Pressure derivatives of the bulk modulus: from Brillouin data to the isothermal and isentropic slopes

1. What I want and what I assume

Sound velocities measured at several pressures and one temperature give the adiabatic bulk modulus K_S, differentiated along an isotherm. An isothermal equation of state needs the isothermal modulus K_T, differentiated along the same isotherm. An isentropic compression curve needs K_S differentiated along an isentrope. I derive the conversions among these slopes, then express their coefficients through data taken at a single state.

My premises are these. The solid is a single homogeneous phase of fixed mass and composition, in equilibrium under hydrostatic pressure P. Its thermodynamic potentials have continuous third derivatives near the state considered. At that state T > 0, K_T > 0, the heat capacity C_V > 0, and the thermal expansion coefficient α is not zero.

The definitions, with V the volume and S the entropy of the fixed mass, are

α = (1/V)(∂V/∂T)_P
K_T = −V(∂P/∂V)_T,  K_S = −V(∂P/∂V)_S
C_V = T(∂S/∂T)_V,  C_P = T(∂S/∂T)_P
γ = (V/C_V)(∂P/∂T)_V
x = αγT

Here γ is the thermodynamic Grüneisen parameter, and x is a pure number. For the changes of the moduli and of γ I use

δ_T = −(1/(αK_T))(∂K_T/∂T)_P
δ_S = −(1/(αK_S))(∂K_S/∂T)_P
q = (V/γ)(∂γ/∂V)_T

Two logarithmic temperature slopes at constant pressure will also be needed:

a = (T/α)(∂α/∂T)_P,  g = (T/γ)(∂γ/∂T)_P

I abbreviate the three principal pressure derivatives as

K_T′ = (∂K_T/∂P)_T,  K_S′ = (∂K_S/∂P)_T,  K_S* = (∂K_S/∂P)_S

A prime therefore means constant temperature, for both moduli. The star means constant entropy.

2. First-order relations

The cyclic rule for P, V and T gives

(∂P/∂T)_V = −(∂V/∂T)_P/(∂V/∂P)_T = αV/(V/K_T) = αK_T.   (1)

Inserted in the definition of γ, this gives

γ = αK_T V/C_V.   (2)

Since α is not zero, neither is γ, so q and g are defined. Equation (2) also gives x = α²K_T VT/C_V, which is positive for either sign of α.

Next I need the slope of an isentrope. The Helmholtz energy F has dF = −S dT − P dV, so equality of its mixed second derivatives gives (∂S/∂V)_T = (∂P/∂T)_V = αK_T. Hence

dS = (C_V/T) dT + αK_T dV.   (3)

Setting dS = 0 and using (2), I find

(∂T/∂V)_S = −αK_T T/C_V = −γT/V.   (4)

The pressure differential in the variables T and V is

dP = αK_T dT − (K_T/V) dV.   (5)

Along an isentrope dT is fixed by (4), so

(∂P/∂V)_S = −K_T/V − αK_TγT/V = −(K_T/V)(1 + x).

Multiplication by −V gives the relation between the two moduli:

K_S = K_T(1 + x).   (6)

The temperature change under isentropic compression follows by dividing (4) by (∂P/∂V)_S = −K_S/V:

(∂T/∂P)_S = γT/K_S.   (7)

Finally, at constant pressure dV = αV dT. Equation (3) then gives C_P = C_V + α²K_T VT. The second term is xC_V, so

C_P = C_V(1 + x).   (8)

Multiplying numerator and denominator of (2) by 1 + x, and using (6) and (8), I get

γ = αK_S V/C_P.   (9)

This second form of γ contains the adiabatic modulus, and I use it in section 7.

3. How α changes with pressure

The first derivatives of ln V, with V measured in a fixed unit, are

(∂ln V/∂T)_P = α,  (∂ln V/∂P)_T = −1/K_T.

The mixed second derivatives are equal. Differentiating the first with respect to P and the second with respect to T gives

(∂α/∂P)_T = (1/K_T²)(∂K_T/∂T)_P.

By the definition of δ_T, the temperature derivative on the right is −αK_Tδ_T. Therefore

(1/α)(∂α/∂P)_T = −δ_T/K_T.   (10)

So the parameter that describes the change of K_T with temperature also describes the change of α with pressure.

For γ I use the chain rule at constant temperature. Since (∂V/∂P)_T = −V/K_T,

(1/γ)(∂γ/∂P)_T = (1/γ)(∂γ/∂V)_T(−V/K_T) = −q/K_T.   (11)

4. From the adiabatic to the isothermal modulus, along an isotherm

I differentiate (6) with respect to pressure at constant temperature:

K_S′ = (1 + x)K_T′ + K_T(∂x/∂P)_T.

In x = αγT the factor T is fixed, so (10) and (11) give

(1/x)(∂x/∂P)_T = (1/α)(∂α/∂P)_T + (1/γ)(∂γ/∂P)_T = −(δ_T + q)/K_T.

The factor K_T cancels in the last term of the product rule, which leaves

K_S′ = (1 + x)K_T′ − x(δ_T + q).

Solved for the isothermal slope, this is the first conversion:

(∂K_T/∂P)_T = [(∂K_S/∂P)_T + x(δ_T + q)]/(1 + x).   (12)

Subtracting K_S′ from both sides puts the correction in one term:

K_T′ − K_S′ = x(δ_T + q − K_S′)/(1 + x).   (13)

Since x is positive, K_T′ exceeds K_S′ when δ_T + q exceeds K_S′, and lies below it when the inequality is reversed.

5. From the isotherm to the isentrope

Now the modulus stays the same and the path changes. With K_S regarded as a function of P and T, the chain rule along an isentrope is

(∂K_S/∂P)_S = (∂K_S/∂P)_T + (∂K_S/∂T)_P(∂T/∂P)_S.

The temperature derivative is −αK_Sδ_S by definition, and (7) supplies the last factor. Their product is −αK_Sδ_S · γT/K_S = −xδ_S. The second conversion is therefore

(∂K_S/∂P)_S = (∂K_S/∂P)_T − xδ_S.   (14)

The starting value on the right is the isothermal pressure derivative of K_S. If I start instead from K_T′, I must first go through (12). The combined relation is

K_S* = (1 + x)K_T′ − x(δ_T + q + δ_S).   (15)

The remaining derivative, that of K_T along an isentrope, follows from the same chain rule:

(∂K_T/∂P)_S = K_T′ + (−αK_Tδ_T)(γT/K_S).

Since K_T/K_S = 1/(1 + x), this becomes

(∂K_T/∂P)_S = K_T′ − xδ_T/(1 + x).   (16)

Equations (12), (14) and (16) connect all four pressure derivatives: two moduli, each along two paths.

6. Getting δ_T from adiabatic data

Velocity measurements at several temperatures give δ_S, whereas (12) asks for δ_T. Taking the logarithmic temperature derivative of (6) at constant pressure gives

−αδ_S = −αδ_T + (∂x/∂T)_P/(1 + x).

All three factors of x = αγT now vary, so

(∂x/∂T)_P = (x/T)(1 + a + g).

I solve for δ_T and use x/(αT) = γ:

δ_T = δ_S + γ(1 + a + g)/(1 + x).   (17)

The added term needs the thermal expansion coefficient and γ as functions of temperature at the working pressure. It needs no isothermal compression data.

7. Getting q from the same data

It would be tempting to choose q independently in (12). The potentials do not leave that freedom once K_S′, δ_T, α, a and γ are given. To see this, I differentiate (9) logarithmically with respect to P at constant T:

−q/K_T = −δ_T/K_T + K_S′/K_S − 1/K_T − (1/C_P)(∂C_P/∂P)_T.   (18)

The terms on the right come from α, K_S, V and C_P in that order.

For the last term I use the Gibbs energy, with dG = −S dT + V dP. It gives (∂S/∂P)_T = −(∂V/∂T)_P. Differentiating once more with respect to T and multiplying by T gives

(∂C_P/∂P)_T = −T(∂²V/∂T²)_P.

Since (∂V/∂T)_P = αV, the second derivative is V[α² + (∂α/∂T)_P] = αV(α + a/T). Equation (9) also gives C_P = αK_S V/γ. The quotient is therefore

(1/C_P)(∂C_P/∂P)_T = −(γ/K_S)(αT + a) = −(x + γa)/K_S.   (19)

I insert (19) in (18), multiply by −K_T, and replace K_T/K_S by 1/(1 + x):

q = 1 + δ_T − (K_S′ + x + γa)/(1 + x).   (20)

With (17) and (20), the conversion (12) is closed. Its inputs are K_S and its two first derivatives, in P at constant T and in T at constant P, together with α, γ, a, g and T. An independently measured q can then serve as a consistency test of the data set.

8. Check on a concrete free energy

Before using the formulas I test their signs on a model in dimensionless variables:

F = 1/V − ½T²(V + V²).

Its derivatives give P = 1/V² + ½T²(1 + 2V), S = T(V + V²) and C_V = T(V + V²). From these,

K_T = 2/V² − T²V
γ = (1 + 2V)/(1 + V)
K_S = 2/V² − T²V + T²(1 + 2V)²/(1 + V)

The last line is K_T + γT(∂P/∂T)_V, which is (6) with (1) inserted.

I evaluate everything at V = T = 1. There K_T = 1.00, C_V = 2.00 and α = 3.00, so the premises of section 1 hold. Further, γ = 1.50, x = 4.50 and K_S = 5.50. This large x makes a wrong term easy to see.

At constant T, differentiation with respect to V followed by division by (∂P/∂V)_T gives K_T′ = 5.00 and K_S′ = 1.25. At constant P, the total temperature derivatives of the moduli give δ_T = 5.67 and δ_S = −0.197. The expression for γ gives q = 0.167.

The right-hand side of (12) is then 5.00, which agrees with the directly differentiated K_T′.

For the isentrope, (4) gives dT/dV = −γ at this state. Differentiating K_S along that direction and dividing by (∂P/∂V)_S gives K_S* = 2.14. The right-hand side of (14) is 2.14, in agreement.

The same model has a = 20.0 and g = 0.500. Equation (17) then returns δ_T = 5.67, and (20) returns q = 0.167. Both match the direct values.

9. Illustration: an MgO data set of Brillouin type

I now apply the chain to rock-salt MgO at T = 300 K and zero pressure. The compiled elastic constants are C11 = 306 GPa and C12 = 95 GPa (listed by Råsander 2015, temperature not stated). I assume that they are adiabatic constants, as for acoustic waves that exchange no heat, and that they apply at the chosen temperature.

For a cubic crystal, an equal small strain e along each axis produces the normal stress (C11 + 2C12)e = −ΔP. The relative volume change is 3e. Hence

K_S = (C11 + 2C12)/3 = 165.3 GPa.

The other inputs are assumed parameters of a model data set:

α = 3 × 10⁻⁵ K⁻¹
γ = 1.5
K_S′ = 4
(∂K_S/∂T)_P = −0.015 GPa/K
a = 0.6
g = 0

The value of g means that γ has no first-order change with temperature at constant pressure in this model.

First, the coupling number is x = αγT = 0.0135. By (6) the isothermal modulus is K_T = 163.1 GPa, below K_S by 2.20 GPa.

Second, the temperature slope gives

δ_S = −(∂K_S/∂T)_P/(αK_S) = 3.02.

Equation (17) adds γ(1 + a + g)/(1 + x) = 2.37, so

δ_T = 5.39.

Third, (20) fixes q = 1.54. This value is computed from the inputs, so the data set satisfies the constraint of section 7.

Fourth, the correction in the numerator of (12) is x(δ_T + q) = 0.0936. Dividing the corrected numerator by 1 + x gives

(∂K_T/∂P)_T = 4.039.

Fifth, the correction in (14) is xδ_S = 0.0408, and

(∂K_S/∂P)_S = 3.959.

I can confirm the fifth step without δ_S. Equation (7) gives an isentropic heating rate of γT/K_S = 2.72 K/GPa. Multiplied by the assumed temperature slope of K_S, it changes the pressure derivative by -0.0408, which is −xδ_S.

For completeness, (16) gives (∂K_T/∂P)_S = 3.967.

The three principal slopes of this model are therefore ordered as K_S* < K_S′ < K_T′. From the measured isothermal slope of K_S, the step to the isothermal modulus is 0.039, and the step to the isentrope is -0.041. The two corrections have opposite signs, so the slope for an isothermal equation of state and the slope for an isentrope differ by 0.080.

Does this order of the three slopes depend on how strongly K_S changes with temperature? The figure shows them against (∂K_S/∂T)_P, with T = 300 K, K_S = 165.3 GPa, α = 3 × 10⁻⁵ K⁻¹, γ = 1.5, K_S′ = 4, a = 0.6 and g = 0 held fixed and δ_T and q recomputed from (17) and (20). K_T′ lies above K_S′ only where the temperature slope is more negative than about −0.0077 GPa/K, whereas K_S* stays below K_S′ for every negative slope and meets it at zero.

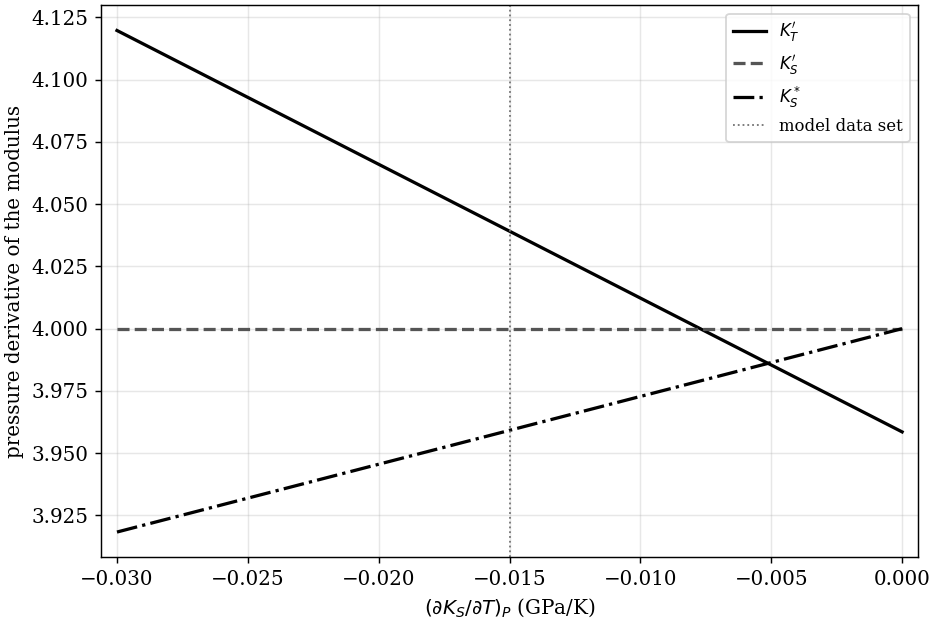

Equation (12) also shows how an error in the auxiliary data propagates. With K_S′ and x held fixed, an error of 1 in the sum δ_T + q shifts K_T′ by x/(1 + x) = 0.0133. An error in K_S′, with x and δ_T + q held fixed, enters K_T′ with the factor 1/(1 + x) = 0.9867. In this data set, an error of given size in K_S′ thus matters more for K_T′ than an equal error in δ_T + q.